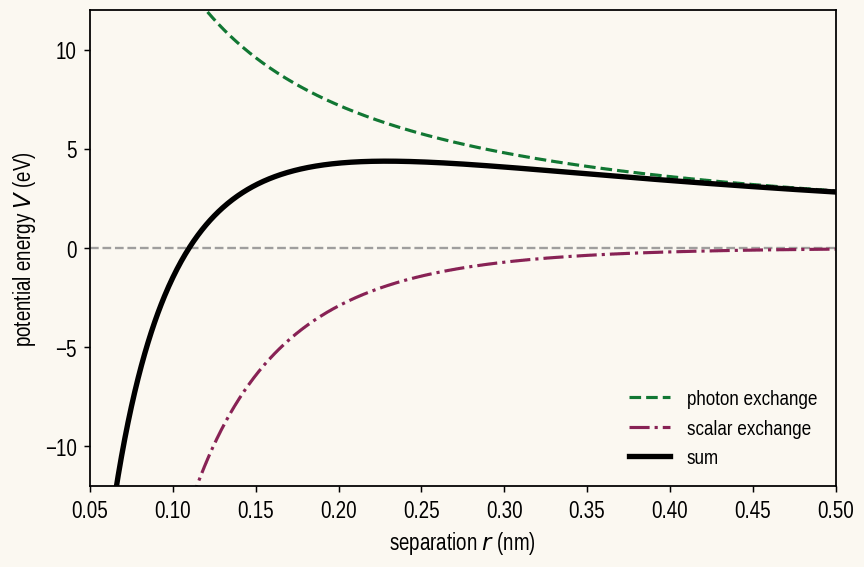

**Choosing the strength and range of a competing attraction.** When two exchange forces act together, their balance point is set by slopes, not by the sign of the total energy. The example shows lowest-order static potentials for two slow fermions of different species with like unit charges. Photon exchange repels them; exchange of a hypothetical scalar particle, with couplings of equal sign, attracts them:

$$V(r)=\frac{k}{r}\left(1-s\,e^{-r/\lambda}\right),\qquad k=1.44\ \text{eV nm}.$$

Here $s$ is the scalar strength relative to the electric one and $\lambda$ is the scalar's range. The curves use $s=3$ and $\lambda=0.1$ nm.

Suppose the pair, treated classically, is to fly apart when released from rest at 0.15 nm. There the green curve lies farther from zero than the dark red one, so the total energy is positive. Yet the black curve is still rising with $r$, and since the force is $-dV/dr$, the pair is pulled together. The scalar energy is only about 0.67 times the photon energy in size, but its slope is $1+r/\lambda=2.5$ times as large in proportion to its size. The pull is therefore about 1.7 times the push. Repulsion begins only beyond the black maximum, at $r_{\text{top}}$, so the design must move that maximum inside 0.15 nm.

*Adjusting the strength.* Setting the force to zero gives

$$s=\frac{e^{x}}{1+x},\qquad x=\frac{r_{\text{top}}}{\lambda}.$$

The position of the maximum read from the figure returns a value close to 3. For a maximum at 0.15 nm with the same range, $x=1.5$ and $s=4.48/2.5=1.79$. Any smaller strength meets the purpose; $s=1.5$ leaves a margin.

*Adjusting the range.* At fixed $s$, $r_{\text{top}}$ is proportional to $\lambda$. The range must therefore be below 0.1 nm multiplied by 0.15 nm$/r_{\text{top}}$, with $r_{\text{top}}$ taken from the black curve. A range of 0.06 nm suffices. This choice also raises the barrier, whose height varies as $1/\lambda$.